Student: A planar molecule has I_z = I_x + I_y, with z perpendicular to its plane. How can Δ = I_z − I_x − I_y be nonzero?

Lecturer: These are effective moments κ/B, with κ = h/(8π²c) and B a rotational constant in wavenumbers. Take bent XY₂ with small amplitudes and every B far below the harmonic wavenumbers ω, excluding centrifugal and electronic contributions.

Second-order vibration–rotation theory adds to each moment terms proportional to its first and second normal-coordinate derivatives. Their axis-independent coefficients contain all the cubic constants. Three atoms remain planar, so these terms cancel in Δ. Each ordered mode pair leaves

8κ(v_r + ½)ζ_rs²ω_s²/[ω_r(ω_s² − ω_r²)],

with vibrational quantum number v_r and Coriolis constant ζ_rs about z. This couples the symmetric modes 1 (upper) and 2 (lower) to the antisymmetric stretch 3.

Student: Then ω₁ = ω₃ diverges.

Lecturer: In the ground state the poles cancel. Summing over i = 1, 2,

Δ = 4κ Σ ζᵢ₃²[1/ωᵢ + 1/ω₃ − 1/(ωᵢ + ω₃)] = 4κ Σ ζᵢ₃²F(ωᵢ/ω₃)/ωᵢ,

where F(x) = 1 + x²/(1 + x). For small x, F ≈ 1 + x²; for large x, F ≈ x + 1/x. The softer partner dominates, with crossover at x = 1.

Student: You still need the ζ's.

Lecturer: Take masses M for X and m for Y, bond length ℓ, angle θ = 2α, and potential ½k[δℓ₁² + δℓ₂² + ½η²ℓ²δθ²]. Define

ρ = 2m/M, g = 1 + ρ sin²α, p = (1 + ρ)/g, q = ρ²sin²α cos²α/g, ω₀ = √(k/m)/(2πc).

Then ω₃² = gω₀². In the mass-weighted basis of uniform dilation and the symmetric shear orthogonal to it, ω₁² and ω₂² are eigenvalues of

ω₀² [[p, −√(pq)], [−√(pq), q + η²g]].

Turning every displacement by 90° maps dilation onto rotation, hence shear onto mode 3. So ζᵢ₃ is mode i's shear component, and ζ₁₃² + ζ₂₃² = 1. Factoring out the dimensions,

Δ = (4κ/ω₀)Φ = 2ħ√(m/k) Φ(ρ, η, α).

The bond length drops out.

Student: Surely a soft bend gives 4κ/ω₂.

Lecturer: With a weight. As η → 0, ζ₂₃² → W = p/(p + q) and ω₂ ≈ ω₀η√(gW), so

Φ = √(W/g)/η + (1 − W)F(√[(p + q)/g])/√(p + q) + O(η).

The leading term is 4κW/ω₂, with W < 1 at finite M. For large η, mode 1 becomes the shear and Φ ≈ (1 + η⁻²)/√g. If p > q, the modes exchange character at η² = (p − q)/g.

Student: And deuteration multiplies Δ by √2?

Lecturer: Doubling every mass would, but deuteration changes ρ. For small q (heavy X, or α near 0° or 90°) and p ≠ η²g, the shear decouples:

Φ = F(η)/(η√g) + O(q).

Thus Δ ∝ √m (1 − ½ρ sin²α) at small ρ.

For large ρ, put u = cos²α + η²sin²α. Then ω₁ ≈ ω₀√(ρu), ω₂ ≈ ω₀η/√u and ζ₂₃² ≈ cot²α/(ρu²), giving

Φ ≈ F(√u/sin α)/√(ρu) + cot²α/(ρηu√u).

Now Δ saturates, proportional to √M and independent of m. The first term of this large-ρ expansion equals the small-ρ limit of Φ, F(η)/η, at ρ* = [ηF(√u/sin α)/F(η)]²/u.

Student: Where does D₂O fall?

Lecturer: Assume a model with k = 850 N/m, η = 0.4 and θ = 105°, and take masses 1.008, 2.014 and 15.995 amu for H, D and O. Model D₂O has ρ = 0.252, below ρ* = 0.537. Its ω₁, ω₂, ω₃ are 2802, 1144, 2881 cm⁻¹, and ζ₂₃² = 0.983. Hence Δ = 0.0651 amu Å², above the estimate 4κ/ω₂ = 0.0589 amu Å².

Model H₂O gives 0.0478 amu Å². Deuteration therefore multiplies Δ by 1.362. Pure √m scaling predicts 1.414; the small-q law, Δ ∝ √(m/g), comes closer with 1.364.

The factor Φ = Δω₀/(4κ) is plotted against ρ at fixed η = 0.4 and θ = 105°, together with the small-q law and the first term of the large-ρ expansion. It starts from the plateau F(η)/η = 2.79 and bends over into a 1/√ρ decline, where the small-q law lies too high and the large-ρ term takes over. Model D₂O, marked at ρ = 0.252, sits where Φ has just begun to fall and the small-q law still follows the full curve closely.

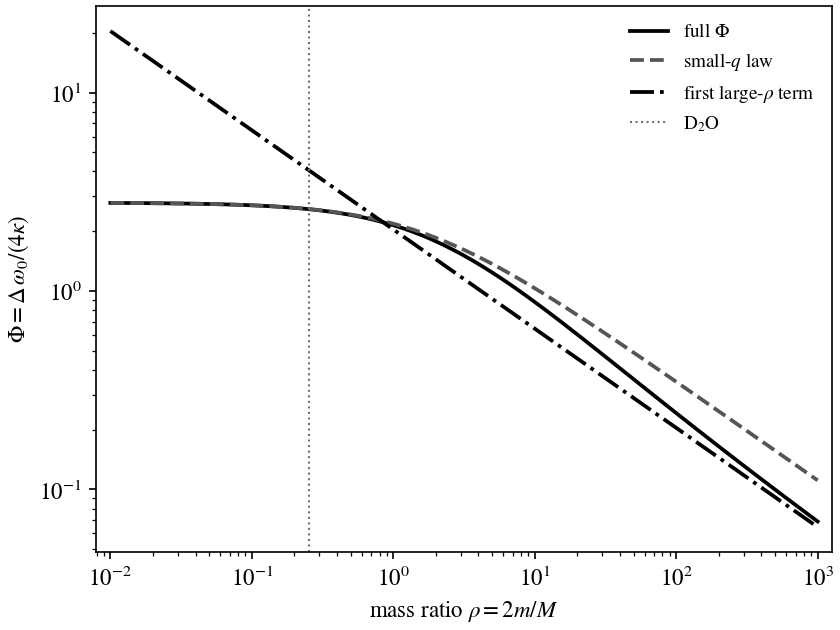

